\section*{How fast can an electroless film grow without hydrogen bubbles?}

\subsection*{Question}

A model metal film grows by electroless deposition on a flat wafer in a stagnant bath. Each metal atom deposited comes with $h$ molecules of H$_2$, which diffuse away with diffusion coefficient $D$. Bubbles form once the dissolved hydrogen reaches $S$ times its saturation concentration $c_{\rm sat}$. I want $D$, $h$ and $S$, with their errors, from the readings below. All of them were made for this exercise and rounded as data are.

\begin{itemize}
\item The diffusion layer is $\delta=200\pm10$ \textmu m thick, and the solution beyond it is free of hydrogen.
\item The saturation concentration is $c_{\rm sat}=0.80\pm0.02$ mol/m$^3$.
\item The deposit has an assumed volume $V_m=7$ cm$^3$ per mole of metal atoms, taken without error.
\item At steady growth rates $v_i$, a small sensor reads these hydrogen concentrations $c_i$ at the film surface, each with standard error $\sigma_c=0.05$ mol/m$^3$:
\end{itemize}

\begin{center}
\begin{tabular}{lccccc}
$v_i$ (nm/s) & 0.15 & 0.30 & 0.45 & 0.60 & 0.75\\
$c_i$ (mol/m$^3$) & 0.89 & 1.68 & 2.62 & 3.41 & 4.30
\end{tabular}
\end{center}

\begin{itemize}
\item In five further runs the reaction is cut off abruptly after a steady state. The surface concentration falls to half its steady value after 1.91, 2.06, 2.02, 1.88 and 1.98 s.
\item The growth rate is then raised in steps, each held until the state is steady. There are no bubbles at 0.82 nm/s, and there are bubbles at 0.86 nm/s.
\end{itemize}

The figures after $\pm$ are standard errors, the growth rates $v_i$ are exact, and the errors of different measurements are independent. If I compute the bubble-free limit from the inferred $D$, $h$ and $S$, does it inherit all their errors?

\subsection*{Answer}

It does not, because the errors of $D$, $h$ and $S$ are linked in such a way that most of them cancel in the limit. The slope of the steady readings gives $h/D$, the half-times give $D$, and the onset of bubbles gives $S$.

\subsubsection*{The model}

Let $x$ run from the film surface at $x=0$ to the edge of the diffusion layer at $x=\delta$. I take the surface as fixed, $D$ as constant, and diffusion as the sole transport within the layer. All hydrogen leaves through the solution in dissolved form.

A film growing at rate $v$ gains $v/V_m$ moles of metal per area and time, so it releases the hydrogen flux $hv/V_m$. In the steady state this flux is the same at every $x$:
\begin{equation}
-D\frac{dc}{dx}=\frac{hv}{V_m},\qquad c(\delta)=0 .
\end{equation}
Integration from the surface to the edge gives the surface concentration
\begin{equation}
c_s=\frac{h\,\delta}{V_m D}\,v\equiv b\,v .
\end{equation}
The concentration falls linearly with $x$, so its largest value is $c_s$. Bubbles are therefore avoided as long as $c_s<S c_{\rm sat}$, that is, for
\begin{equation}
v<v_{\rm lim}=\frac{V_m D\,S\,c_{\rm sat}}{h\,\delta}.
\end{equation}

Multiplying $h$ and $D$ by a common factor leaves $c_s$ unchanged. The steady readings thus cannot separate the two; the half-times do so in Step 2.

\subsubsection*{Step 1: the slope gives $h/D$}

The model demands a straight line through the origin. With equal, independent errors in the $c_i$, the least-squares slope minimises $\sum_i(c_i-bv_i)^2$. Setting the derivative with respect to $b$ to zero gives
\begin{equation}
b=\frac{\sum_i v_ic_i}{\sum_i v_i^2},\qquad
\sigma_b=\frac{\sigma_c}{\sqrt{\sum_i v_i^2}} .
\end{equation}
The second formula follows because $b$ is linear in the $c_i$, with coefficients $v_i/\sum_j v_j^2$. The data give
\begin{equation}
b=5.73\pm0.04\ \frac{\rm mol/m^3}{\rm nm/s}.
\end{equation}
As a check on the straight line, the sum of squared residuals divided by $\sigma_c^2$ is 2.0. Its expected value is 4, the number of readings less the one fitted parameter, so the scatter is no larger than the stated errors lead one to expect.

\subsubsection*{Step 2: the half-time gives $D$}

Let the reaction stop at $t=0$. From then on no hydrogen crosses the surface, while the far edge stays free of hydrogen. With $\xi=x/\delta$ and $\tau=Dt/\delta^2$ the problem reads
\begin{equation}
\frac{\partial c}{\partial\tau}=\frac{\partial^2c}{\partial\xi^2},\qquad
\left.\frac{\partial c}{\partial\xi}\right|_{\xi=0}=0,\qquad
c|_{\xi=1}=0,\qquad
c|_{\tau=0}=c_s(1-\xi).
\end{equation}
The functions $\cos k_n\xi$ with $k_n=(n+\tfrac12)\pi$ and $n=0,1,2,\dots$ satisfy both boundary conditions. The initial profile has the coefficients
\begin{equation}
2c_s\int_0^1(1-\xi)\cos k_n\xi\,d\xi=\frac{2c_s}{k_n^2},
\end{equation}
and each term decays as $e^{-k_n^2\tau}$. At the surface, where every cosine equals 1,
\begin{equation}
\frac{c(0,\tau)}{c_s}=\sum_{n=0}^{\infty}\frac{2}{k_n^2}\,e^{-k_n^2\tau}.
\end{equation}
The sum falls steadily from 1 to 0, so it equals $\tfrac12$ at a single time, $\tau_h=0.1967$. In ordinary units this is the half-time $t_h=\tau_h\delta^2/D$, and hence
\begin{equation}
D=\frac{\tau_h\,\delta^2}{t_h}.
\end{equation}
The steady concentration has dropped out, so $D$ depends on neither the growth rate nor the calibration of a sensor whose reading is proportional to concentration.

The five half-times have the mean $t_h=1.97$ s. Its standard error is their sample standard deviation divided by $\sqrt5$, which is 0.03 s. This gives $D=3.99$ \textmu m$^2$/ms, where 1 \textmu m$^2$/ms is $10^{-9}$ m$^2$/s.

With $D$ known, the slope yields
\begin{equation}
h=\frac{bV_mD}{\delta}=\frac{\tau_h\,bV_m\,\delta}{t_h}=0.80.
\end{equation}

\subsubsection*{Step 3: the onset gives $S$}

The critical rate $v_*$ lies between the last rate without bubbles and the first with them. I give every value in that bracket the same probability. The estimate is then the midpoint, and the variance of a uniform distribution of width $w$ is $w^2/12$:
\begin{equation}
v_*=0.840\pm0.012\ \text{nm/s}.
\end{equation}
At this rate the surface concentration equals $Sc_{\rm sat}$, so
\begin{equation}
S=\frac{b\,v_*}{c_{\rm sat}}=6.01.
\end{equation}

\subsubsection*{How the errors carry through}

Write $u_y=\sigma_y/y$ for the relative standard error of a measured quantity $y$. The three results are products of powers, so small relative changes add linearly:
\begin{align}
\frac{dD}{D}&=2\frac{d\delta}{\delta}-\frac{dt_h}{t_h},\\
\frac{dh}{h}&=\frac{db}{b}+\frac{d\delta}{\delta}-\frac{dt_h}{t_h},\\
\frac{dS}{S}&=\frac{db}{b}+\frac{dv_*}{v_*}-\frac{dc_{\rm sat}}{c_{\rm sat}} .
\end{align}
Squaring and averaging removes the cross terms between independent measurements. To first order in the errors,
\begin{equation}
u_D^2=4u_\delta^2+u_t^2,\qquad
u_h^2=u_b^2+u_\delta^2+u_t^2,\qquad
u_S^2=u_b^2+u_v^2+u_c^2,
\end{equation}
where $u_t$, $u_v$ and $u_c$ belong to $t_h$, $v_*$ and $c_{\rm sat}$.

\begin{center}
\begin{tabular}{lcc}
Quantity & Inferred value & Relative error\\
$D$ (\textmu m$^2$/ms) & $3.99\pm0.41$ & 10.1\,\%\\
$h$ & $0.80\pm0.04$ & 5.3\,\%\\
$S$ & $6.01\pm0.18$ & 3.0\,\%
\end{tabular}
\end{center}

The layer thickness contributes most to the error of $D$: 10.0\,\%, against 1.7\,\% from the half-time. For $S$ the largest contribution comes from the saturation concentration. The value of $h$ is proportional to the assumed $V_m$, whereas $D$ and $S$ do not contain it.

The errors are also correlated. The product of the first two relative changes has the average $2u_\delta^2+u_t^2$, so the correlation coefficient of $D$ and $h$ is
\begin{equation}
\rho_{Dh}=\frac{2u_\delta^2+u_t^2}{u_Du_h}=0.98.
\end{equation}
An overestimate of $\delta$ raises both values together.

\subsubsection*{Why the limit is known better than its ingredients}

For the limit itself,
\begin{equation}
\frac{dv_{\rm lim}}{v_{\rm lim}}=\frac{dD}{D}+\frac{dS}{S}+\frac{dc_{\rm sat}}{c_{\rm sat}}-\frac{dh}{h}-\frac{d\delta}{\delta}.
\end{equation}
Insert the three relative changes found above. The terms in $\delta$ add up to $2-1-1=0$. Those in $t_h$, $b$ and $c_{\rm sat}$ cancel in pairs, which leaves
\begin{equation}
\frac{dv_{\rm lim}}{v_{\rm lim}}=\frac{dv_*}{v_*}.
\end{equation}
The limit in this bath is thus $0.840$ nm/s with a relative error of 1.4\,\%, exactly that of the bracket. Treating $D$, $h$, $S$, $c_{\rm sat}$ and $\delta$ as independent would give
\begin{equation}
\sqrt{u_D^2+u_h^2+u_S^2+u_c^2+u_\delta^2}=13.1\,\%,
\end{equation}
which counts errors that cancel.

You can see the cancellation by repeating the analysis with $\delta$ raised by one standard error, to 210 \textmu m. Then $D$ becomes 4.40 \textmu m$^2$/ms and $h$ becomes 0.84, while $S$ stays the same. The limit comes out as 0.840 nm/s, as before.

\subsubsection*{Carrying the result to another layer}

The cancellation is partly lost when the inferred values are used elsewhere. Suppose the layer is thinned to $\delta'=100$ \textmu m, a value taken as exact, while $D$, $h$, $S$, $c_{\rm sat}$ and $V_m$ stay the same. Then
\begin{equation}
v'_{\rm lim}=v_*\frac{\delta}{\delta'},\qquad
u_{v'}=\sqrt{u_v^2+u_\delta^2},
\end{equation}
or $1.68\pm0.09$ nm/s. The error of the old thickness now counts once, because the new limit is scaled from a rate measured at that thickness. The half-times, the slope and the saturation concentration still cancel, so repeating those measurements would not sharpen this prediction. A narrower onset bracket or a better value of $\delta$ would.

Treating the errors as independent makes the limit in this bath look ever less certain as the standard error $\sigma_\delta$ of the layer thickness grows, whereas its actual relative error stays constant. The figure plots both, together with the relative error for the thinned layer, with $\delta=200$ \textmu m and all other readings and their errors held fixed. The error for the thinned layer starts from that of the onset bracket at $\sigma_\delta=0$ and rises with $\sigma_\delta$, but stays below the result of the independent treatment.

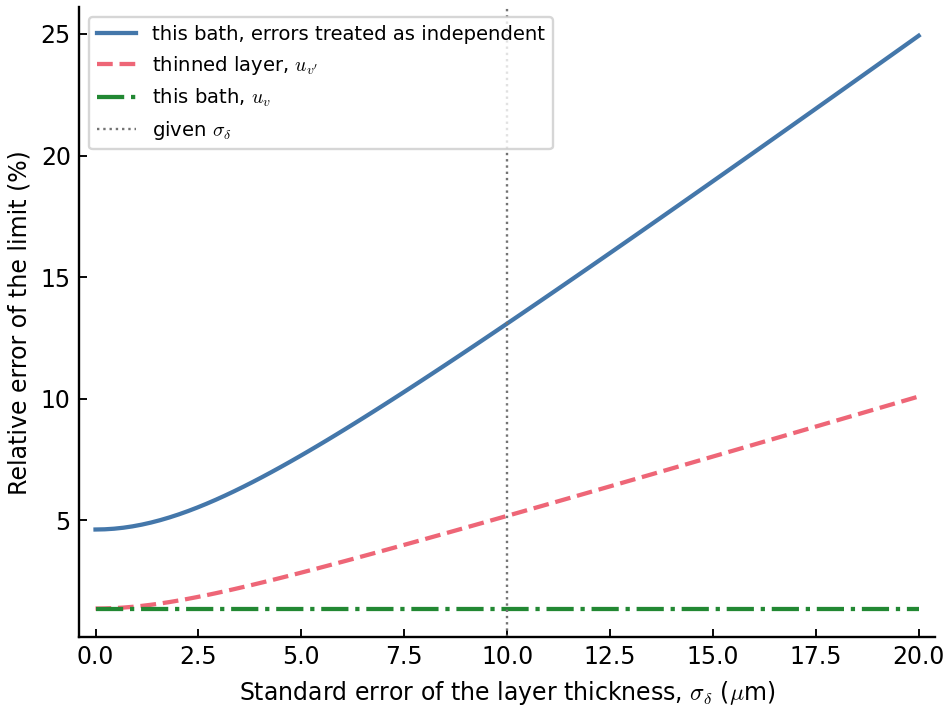

